# Guglielmi's law from a single site with three states

A particle joins the growing metal in two steps. It is first held loosely and reversibly, then strongly and irreversibly. I want the smallest model that keeps both steps, so I give one surface site three states: free (0), loosely occupied (L) and strongly occupied (S).

## The general statement

Conventions: $\eta>0$ is the magnitude of the cathodic overpotential, $C$ is the volume of particles per volume of bath, $V_m$ is the molar volume of the metal, $n$ is the number of electrons per metal atom, and $f$ is the volume fraction of particles in the deposit. Let $\theta$ be the strongly covered fraction of the electrode and $\sigma$ the loosely covered fraction. The premises are:

1. Loose adsorption is in Langmuir equilibrium on the area that is not strongly covered: $\sigma=(1-\theta)\,KC/(1+KC)$.
2. Strong adsorption is assisted by the field. It adds the particle volume $v_0e^{B\eta}\sigma$ per electrode area and time, so $v_0$ is a velocity.
3. Metal grows on the whole area $1-\theta$, also under loosely held particles, with the Tafel current density $i_0e^{A\eta}$. All current reduces metal.
4. The deposit has no voids, and every strongly held particle is engulfed.

By Faraday's law the metal volume per electrode area and time is $(1-\theta)V_mi_0e^{A\eta}/(nF)$. The ratio of the two volume rates is $f/(1-f)$, and the factor $1-\theta$ cancels:

$$\frac{f}{1-f}=\frac{nFv_0}{V_mi_0}\,e^{(B-A)\eta}\,\frac{KC}{1+KC}\equiv X_G .$$

## The three-state site

I now drop the equilibrium premise and let the site follow its own kinetics:

- 0 → L at rate $k_aC$, and L → 0 at rate $k_d$, both independent of $\eta$;
- L → S at rate $s=s_0e^{B\eta}$;
- S → 0 at rate $g$, when metal from the surrounding surface has engulfed the particle and the site is free again.

Sites are independent and all rates are positive. The probabilities then approach one stationary set, whatever the initial state. Stationarity of L and of S gives

$$k_aC\,p_0=(k_d+s)\,p_L,\qquad s\,p_L=g\,p_S .$$

With $p_0+p_L+p_S=1$ the solution is

$$(p_0,p_L,p_S)=\frac{\big(g(k_d+s),\; g\,k_aC,\; s\,k_aC\big)}{g(k_d+s)+g\,k_aC+s\,k_aC}.$$

Let $\ell$ be the particle volume divided by the site area. Particles add the volume $\ell s\,p_L$ per area and time. Metal adds $(p_0+p_L)V_mi_0e^{A\eta}/(nF)$. I set $v_0=\ell s_0$, $K=k_a/k_d$ and $r=s/k_d$. The ratio of the volume rates is

$$X=\frac{f}{1-f}=\frac{nFv_0}{V_mi_0}\,e^{(B-A)\eta}\,\frac{KC}{1+KC+r}.$$

The engulfment rate $g$ has cancelled, so it may depend on $\eta$ in any way. Dividing by the general statement leaves

$$\frac{X}{X_G}=\frac{1+KC}{1+KC+r}.$$

At fixed $K$ and $s$, the limit $k_d\to\infty$ sends $r\to0$ and $X\to X_G$. The three states therefore reproduce Guglielmi's law exactly once loose exchange is infinitely fast compared with the strong step. At finite $k_d$ the ratio $X$ lies below $X_G$ by the fraction $r/(1+KC+r)$.

## Numbers

I use a model bath of the titania-in-nickel kind, with $n=2$ for a divalent metal ion, $C=0.02$ and $\eta=0.25$ V. The following parameters are all assumed, so the results belong to the model:

- metal: $V_m=7$ cm³/mol, $i_0=0.1$ mA/cm², $A=20$ V⁻¹;
- strong step: $s_0=0.001$ s⁻¹, $B=12$ V⁻¹;
- loose step: $K=10$, and three assumed values of $k_d$, namely 0.2 s⁻¹, 2 s⁻¹ and 20 s⁻¹;
- engulfment: $g=0.05$ s⁻¹;
- particles: spheres of radius $\rho=50$ nm, each on a square site of side $2\rho$.

The geometry gives $\ell=(4\pi\rho^3/3)/(4\rho^2)=\pi\rho/3=52.4$ nm, hence $v_0=0.0524$ nm/s. On open area the metal grows at 5.38 nm/s, and a loosely held particle becomes strongly held at the rate $s=0.0201$ s⁻¹.

The general statement gives $X_G=0.0326$, or $f=3.15$ %. The three-state site gives:

| assumed $k_d$ (s⁻¹) | $r$ | $X$ | $f$ (%) | shortfall of $X$ from $X_G$ (%) |
|---|---|---|---|---|
| 0.2 | 0.100 | 0.0300 | 2.92 | 7.72 |
| 2 | 0.0100 | 0.0323 | 3.13 | 0.830 |
| 20 | 0.00100 | 0.0325 | 3.15 | 0.0836 |

In the first row the strongly covered fraction is $p_S=0.0582$. It lowers both volume rates by the same factor and leaves $f$ unchanged.

## Two differences at finite exchange rate

**The straight line in $C$.** Rearranging the three-state result gives

$$\frac{C(1-f)}{f}=\frac{V_mi_0}{nFv_0}\,e^{(A-B)\eta}\left(C+\frac{1+r}{K}\right).$$

At fixed $\eta$ this is a straight line in $C$, with the same slope as in the general statement. The general statement has $r=0$, so its lines for all $\eta$ meet the $C$ axis at $-1/K=-0.100$. In the three-state model the crossing is at $-(1+r)/K$, and it moves with $\eta$ because $r$ contains $e^{B\eta}$. For $k_d=0.2$ s⁻¹ it lies at −0.103 for $\eta=0.15$ V and at −0.110 for $\eta=0.25$ V. Within this model, a common crossing point tests the equilibrium premise.

**The dependence on overpotential.** Since $dr/d\eta=Br$,

$$\frac{d\ln X}{d\eta}=B-A-\frac{Br}{1+KC+r}.$$

The general statement keeps the first two terms, here −8 V⁻¹. The first row of the table has −8.93 V⁻¹.

For $B>A>0$ the two results differ in kind. $X_G$ grows with $\eta$ without bound, while $X$ has a maximum where the derivative vanishes:

$$r=\frac{(B-A)(1+KC)}{A}.$$

It is a maximum because $r$ rises with $\eta$ and the derivative changes from positive to negative there. It falls at positive $\eta$ if $s_0/k_d$ is smaller than this value of $r$. Beyond it, the supply of loosely held particles no longer keeps up with the growth of the metal rate.

The volume ratio $f/(1-f)$ is plotted against $\eta$ for an assumed $B=24$ V⁻¹, which exceeds $A=20$ V⁻¹, with $C=0.02$ and the other parameters as in the model bath. $X_G$ rises throughout, while $X$ peaks at 0.16 V for $k_d=0.2$ s⁻¹ and at 0.26 V for $k_d=2$ s⁻¹, then falls.

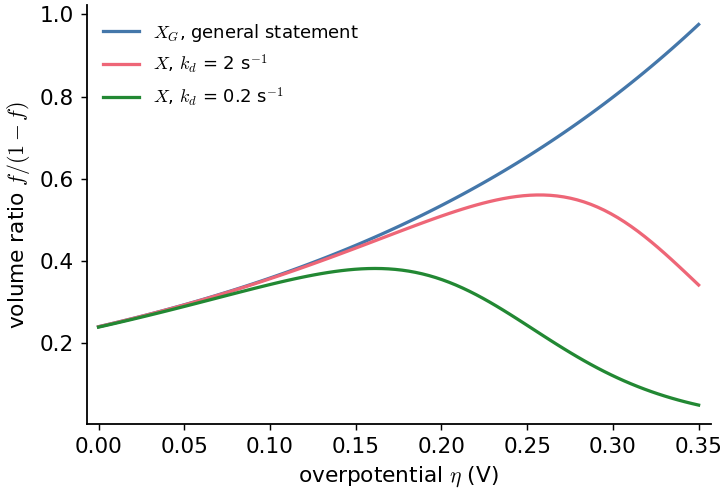

So the equilibrium premise enters the three-state result through $r$ alone: setting $r=0$ restores the general law, its common crossing point and its constant logarithmic slope $B-A$.